# Uehling integrals for a Gaussian nucleus in a Gaussian basis: response to nuclear size, exponent and charge

## Conventions and statement

The Uehling potential is the vacuum-polarisation correction of lowest order in the fine-structure constant $\alpha$ and linear in the nuclear charge. Energies are those of an electron, so an attractive potential has a negative matrix element. The hartree is $E_h$, the bohr is $a_0$, and $\lambda=\alpha a_0$ is the reduced Compton wavelength. For a point charge $Z$,

$$V(r)=-\frac{2\alpha Z E_h a_0}{3\pi r}\int_1^\infty \chi(t)\,e^{-2tr/\lambda}\,dt,\qquad \chi(t)=\sqrt{t^2-1}\left(\frac1{t^2}+\frac1{2t^4}\right).$$

A normalised Gaussian density of exponent $\eta$ is $\rho_\eta(r)=(\eta/\pi)^{3/2}e^{-\eta r^2}$. The nucleus has the density $Z\rho_\zeta$, and its root-mean-square (rms) radius $R$ fixes $\zeta=3/(2R^2)$.

**Yukawa potential of a Gaussian.** The density $\rho_\eta$, folded with $e^{-\mu r}/r$, gives

$$Y_\eta(r)=\frac{e^{\mu^2/4\eta}}{2r}\left[e^{-\mu r}\,\mathrm{erfc}\!\left(\frac{\mu}{2\sqrt\eta}-\sqrt\eta\,r\right)-e^{\mu r}\,\mathrm{erfc}\!\left(\frac{\mu}{2\sqrt\eta}+\sqrt\eta\,r\right)\right],$$

$$Y_\eta(0)=2\sqrt{\frac{\eta}{\pi}}-\mu\,e^{\mu^2/4\eta}\,\mathrm{erfc}\!\left(\frac{\mu}{2\sqrt\eta}\right).$$

**Matrix element.** Let two normalised scalar s-type Gaussians have exponents $a$ and $b$, overlap $S_{ab}$ and $p=a+b$. Their product is centred at a distance $d$ from the nucleus. Then

$$\langle a|V|b\rangle=-S_{ab}\,\frac{2\alpha Z E_h a_0}{3\pi}\int_1^\infty\chi(t)\,Y_\eta(d)\,dt,\qquad \frac1\eta=\frac1p+\frac1\zeta,\quad \mu=\frac{2t}{\lambda}.$$

In atomic units $\mu=2t/\alpha$. If both functions sit on the nucleus, $d=0$ and $S_{ab}=(2\sqrt{ab}/p)^{3/2}$.

**One-variable form.** For $a=b$ and $d=0$ the diagonal element $U$ depends on $p$ and $R$ through a single length ratio $w$:

$$U=-\frac{4ZE_h}{3\pi^{3/2}}\,\frac{J(w)}{w},\qquad w=\frac1\lambda\sqrt{\frac1p+\frac{2R^2}{3}},$$

$$J(w)=\int_1^\infty\chi(t)F(wt)\,dt,\qquad F(u)=1-\sqrt\pi\,u\,e^{u^2}\mathrm{erfc}(u).$$

## The question

Take a lead nucleus, $Z=$ 82, with an assumed rms radius of 5.50 fm. The electron is in a normalised s Gaussian centred on the nucleus, whose density has an assumed exponent $p=$ 10⁸ $a_0^{-2}$. One condition is changed at a time:

1. The nuclear radius grows by one tenth.
2. The nucleus becomes a point.
3. The exponent $p$ is halved.
4. The exponent $p$ grows without limit.
5. The charge rises by one unit at fixed radius.
6. The radius grows by one tenth as in change 1, but the electron is in a diffuse Gaussian with an assumed $p=$ 1 $a_0^{-2}$.

In which direction does the magnitude of $U$ move, and by how much?

## The answer in brief

At fixed $Z$, any change that raises $w$ weakens the Uehling attraction. If $w$ goes to a larger value $w'$, the new value $U'$ satisfies

$$\left(\frac{w}{w'}\right)^3<\frac{U'}{U}<\frac{w}{w'}.$$

For a smaller $w'$ both inequality signs are reversed. A sharper estimate, for small $w$ and for $|\ln(w'/w)|$ small compared with the quantity $L$ below, is

$$\frac{U'}{U}\approx\left(\frac{w}{w'}\right)^{n},\qquad n=1+\frac1L,\qquad L=\ln\frac1w-\frac56-\frac{\gamma}{2},$$

where $\gamma$ is Euler's constant. For large $w$ the exponent $n$ tends to 3.

The starting state has $\zeta=$ 1.39 × 10⁸ $a_0^{-2}$, $w=$ 0.0180 and $n=$ 1.35. The quadrature gives $J=$ 2.93 and $U=$ −3210 $E_h$. The table lists changes in the magnitude of $U$, in percent.

| Change | $w'/w$ | Bounds | Power-law estimate | Quadrature |
|---|---|---|---|---|
| 1. Radius up by one tenth | 1.043 | −11.9 to −4.13 | −5.51 | −5.45 |
| 2. Point nucleus | 0.7625 | 31.2 to 126 | 44.0 | 42.9 |
| 3. $p$ halved | 1.258 | −49.7 to −20.5 | −26.5 | −26.4 |
| 4. $p$ without limit | 0.6470 | 54.6 to 269 | 79.6 | 76.8 |

Change 5 strengthens $U$ by 1.22 percent. Change 6 alters the diffuse element by the fraction −2.27 × 10⁻⁹.

## Proof of the integral formulas

**The potential.** Folding $\rho_\eta$ with $e^{-\mu r}/r$ gives the solution of

$$(\nabla^2-\mu^2)Y_\eta=-4\pi\rho_\eta$$

that is finite at the origin and vanishes at infinity. Put $f(r)=e^{-\mu r}\,\mathrm{erfc}(\mu/2\sqrt\eta-\sqrt\eta\,r)$, so that the stated formula reads $rY_\eta=\tfrac12e^{\mu^2/4\eta}[f(r)-f(-r)]$. Differentiation gives

$$f'(r)=-\mu f(r)+2\sqrt{\frac\eta\pi}\,e^{-\mu^2/4\eta-\eta r^2}.$$

A second differentiation, followed by the subtraction of the term with $-r$, gives

$$(rY_\eta)''-\mu^2\,rY_\eta=-4\pi r\rho_\eta .$$

This is the radial form of the equation above. Two solutions finite at the origin differ by a multiple of $\sinh(\mu r)/r$, which grows at infinity, so the stated formula is the required solution. As $r\to0$, the bracket $f(r)-f(-r)$ tends to $2rf'(0)$, which yields $Y_\eta(0)$.

**The combined exponent.** The product of two s Gaussians is $S_{ab}$ times a normalised Gaussian density of exponent $p$. The matrix element therefore averages $e^{-\mu s}/s$ over the distance $s$ between a point drawn from $\rho_p$ and one drawn from $\rho_\zeta$. The difference of two independent Gaussian vectors is Gaussian, and its variances add. Along each axis these are $1/(2p)$ and $1/(2\zeta)$, so their sum is $1/(2\eta)$ with $1/\eta=1/p+1/\zeta$. The average is $Y_\eta(d)$. The parameter $t$ is the one integration left.

**The scaled form.** Set $d=0$ and $w=1/(\lambda\sqrt\eta)$. Then $\mu/(2\sqrt\eta)=wt$ and $Y_\eta(0)=2\sqrt{\eta/\pi}\,F(wt)$. Since $\alpha a_0\sqrt\eta=1/w$, the prefactor becomes $4ZE_h/(3\pi^{3/2}w)$, as stated.

## Proof of the response rules

**Sign.** An integration by parts gives a second form of $F$:

$$F(u)=2\int_0^\infty x\,e^{-x^2-2ux}\,dx .$$

The integrand falls as $u$ rises, so $J(w)$ falls as $w$ rises. The factor $1/w$ falls as well. A broader nucleus or a broader electron density thus weakens the attraction.

**Bounds.** Since $J$ decreases, the magnitude of $U$ drops by a larger factor than $1/w$ does. This is the upper bound on $U'/U$ for $w'>w$. For the lower bound, substitute $y=ux$:

$$u^2F(u)=2\int_0^\infty y\,e^{-2y-y^2/u^2}\,dy .$$

This expression rises with $u$, so $w^2J(w)$ rises with $w$. Hence $J/w$ drops by a smaller factor than $1/w^3$ does. Exchanging the two states gives the reversed bounds for $w'<w$.

**Small $w$.** Split $\chi(t)$ into $1/t$ and a remainder. As $w\to0$, $F(wt)\to1$ in the integral of the remainder, which then gives

$$\int_1^\infty\left[\chi(t)-\frac1t\right]dt=\ln2-\frac56 .$$

The part with $1/t$ contains the exponential integral $E_1(z)=\int_z^\infty e^{-s}\,ds/s$. It behaves as $-\gamma-\ln z$ for small $z$, so that

$$\int_1^\infty\frac{F(wt)}{t}\,dt=2\int_0^\infty x\,e^{-x^2}E_1(2wx)\,dx\;\to\;\ln\frac1w-\ln2-\frac\gamma2 .$$

The sum is $J(w)\to L$. Differentiating $\ln(L/w)$ with respect to $\ln w$ gives the local slope $-(1+1/L)$. Holding this slope fixed over the change from $w$ to $w'$ gives the power law quoted above. In the starting state $L=$ 2.90, to be compared with $J=$ 2.93.

**Large $w$.** The function $u^2F(u)$ tends to $1/2$. Together with $\int_1^\infty\chi(t)\,t^{-2}dt=2/5$ this gives $J\to1/(5w^2)$ and

$$U\to-\frac{4ZE_h}{15\pi^{3/2}w^3}=-\frac{4ZE_h}{15}\,\lambda^3\left(\frac{\eta}{\pi}\right)^{3/2}.$$

The magnitude then varies as $w^{-3}$, so $n\to3$.

**Share of the nucleus.** The nuclear part of $w^2$ is the fraction $g=p/(p+\zeta)$. Small relative changes of $R$ and $p$ therefore act as

$$\frac{d\ln w}{d\ln R}=g,\qquad \frac{d\ln w}{d\ln p}=-\frac{1-g}{2}.$$

The starting state has $g=$ 0.419.

## Numerical form of the quadrature

With $t=1/\sin\theta$ the range becomes finite:

$$J(w)=\int_0^{\pi/2}\frac{\cos^2\theta}{\sin\theta}\left(1+\frac{\sin^2\theta}{2}\right)F\!\left(\frac{w}{\sin\theta}\right)d\theta .$$

For $u\ge8$ the product $e^{u^2}\mathrm{erfc}(u)$ is replaced by a series, which avoids a very large factor multiplying a very small one. Expanding $e^{-x^2}$ in the second form of $F$ gives, with $q=1/(2u^2)$,

$$F\approx\sum_{k=1}^{7}(-1)^{k+1}(2k-1)!!\,q^k ,$$

where $(2k-1)!!$ is the product of the odd integers from 1 to $2k-1$.

The Taylor remainders of $e^{-x^2}$ are bounded by the first omitted term, so the error here is at most $15!!\,q^8$.

## The changes one by one

### 1. Radius up by one tenth

*Reasoning.* A larger radius spreads the nuclear charge and raises $w$, so the attraction weakens. The electron part $1/p$ stays fixed, and $w$ therefore rises by less than one tenth. The slope $-ng$ of $\ln|U|$ against $\ln R$ is −0.563. For the finite change, the power law predicts −5.51 percent.

*Calculation.* The new ratio is $w'=$ 0.0187. The quadrature gives $U'=$ −3030 $E_h$, a change in magnitude of −5.45 percent.

### 2. Point nucleus

*Reasoning.* With $R=0$ the nuclear part of $w^2$ disappears, so $w'=w\sqrt{1-g}$. The attraction becomes stronger, by at least 31.2 percent according to the bounds. The power law predicts 44.0 percent.

*Calculation.* The quadrature gives $U'=$ −4580 $E_h$ and a rise in magnitude of 42.9 percent. In this model, a point nucleus thus overstates the element by that percentage of its finite-nucleus value.

### 3. Exponent halved

*Reasoning.* Halving $p$ doubles the electron part of $w^2$ and leaves the nuclear part unchanged. The density at the nucleus becomes more diffuse and the attraction weakens. If the nucleus were a point, $w$ would grow by $\sqrt2$; its finite size reduces this factor to 1.258. The power law predicts −26.5 percent.

*Calculation.* The quadrature gives $U'=$ −2360 $E_h$, a change of −26.4 percent.

### 4. Exponent without limit

*Reasoning.* As $p\to\infty$ the electron density contracts to a point, and $\eta$ tends to $\zeta$. The attraction grows, but $w$ cannot fall below $1/(\lambda\sqrt\zeta)$. The element therefore has a finite limit. The power law puts it 79.6 percent above the starting magnitude.

*Calculation.* The quadrature gives the limit −5670 $E_h$, which is 76.8 percent larger in magnitude. For a point nucleus no such limit exists, because $J/w$ grows without bound as $w\to0$.

At what electron exponents does the size of the nucleus matter? The plot shows the magnitude of $U$ against $p$ for $Z=$ 82, once with the Gaussian nucleus of rms radius 5.50 fm and once with a point nucleus. The curves run together at small $p$ and separate as $p$ approaches $\zeta=$ 1.39 × 10⁸ $a_0^{-2}$; beyond it the Gaussian nucleus holds the element below its limit, while the point-nucleus curve keeps rising.

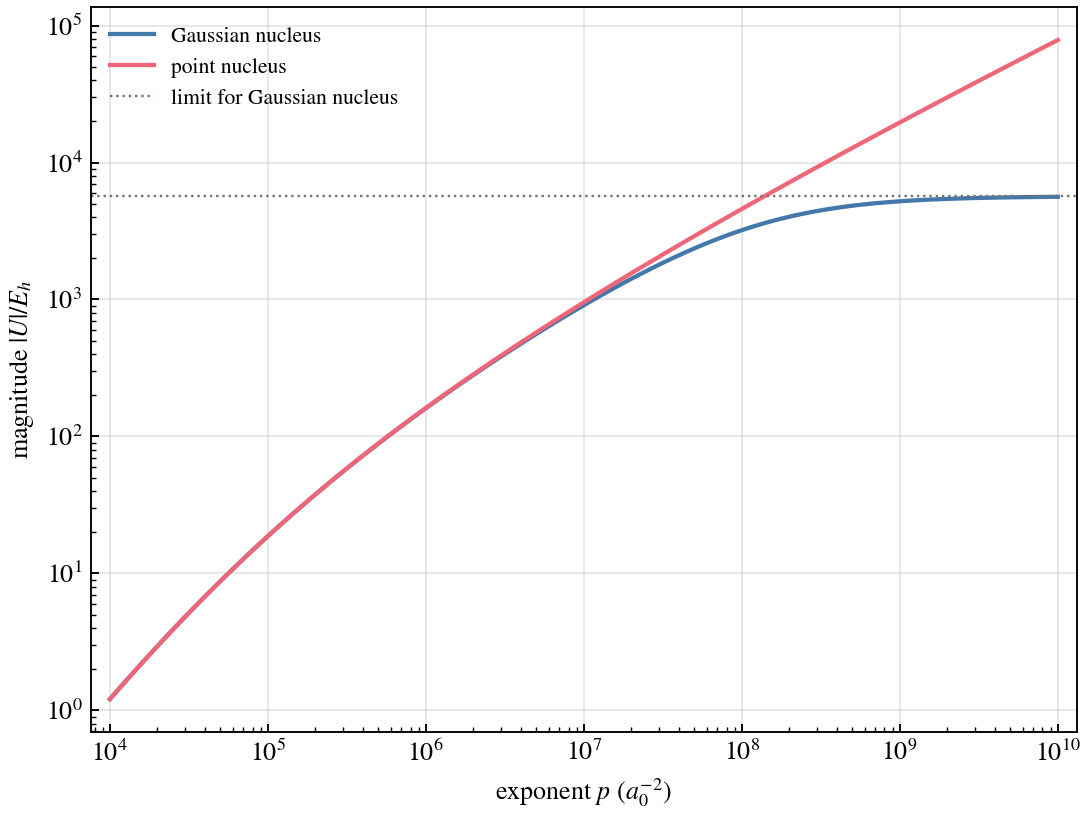

### 5. Charge up by one unit

*Reasoning.* At fixed $R$ and $p$ the ratio $w$ does not move. The charge enters as a prefactor, so the attraction strengthens by the fraction $1/Z$.

*Calculation.* The new element is −3240 $E_h$, stronger by 1.22 percent. An accompanying increase of $R$ would act in the opposite direction, by the rule of change 1.

### 6. Radius up by one tenth, diffuse Gaussian

*Reasoning.* For the diffuse Gaussian $w=$ 137, so the large-$w$ law applies. The sign is that of change 1, but the nuclear share of $w^2$ is now 7.20 × 10⁻⁹. With $n=3$ and $p\ll\zeta$, the fractional change is

$$\frac{\Delta U}{U}\approx-p\left(R'^2-R^2\right),$$

where $R'$ is the new radius. Its value is −2.27 × 10⁻⁹.

*Calculation.* The quadrature gives $U=$ −1.53 × 10⁻⁶ $E_h$ before the change. The slope is taken from two quadratures at $we^{\pm h}$ with $h=1/10$:

$$n\approx\frac{1}{2h}\ln\frac{U(we^{-h})}{U(we^{h})} .$$

This yields $n=$ 2.9999. The fractional change $-n\ln(w'/w)$ is −2.27 × 10⁻⁹, in agreement with the reasoning.

## Range of validity

The results use the Uehling potential in first order, a Gaussian nuclear charge and scalar s-type Gaussians. The bounds hold under these premises for a diagonal element centred on the nucleus. For changes 1 to 4, the power-law estimate and the quadrature differ by less than one twentieth of the calculated change. The numerical responses belong to the model with the assumed radius and exponents.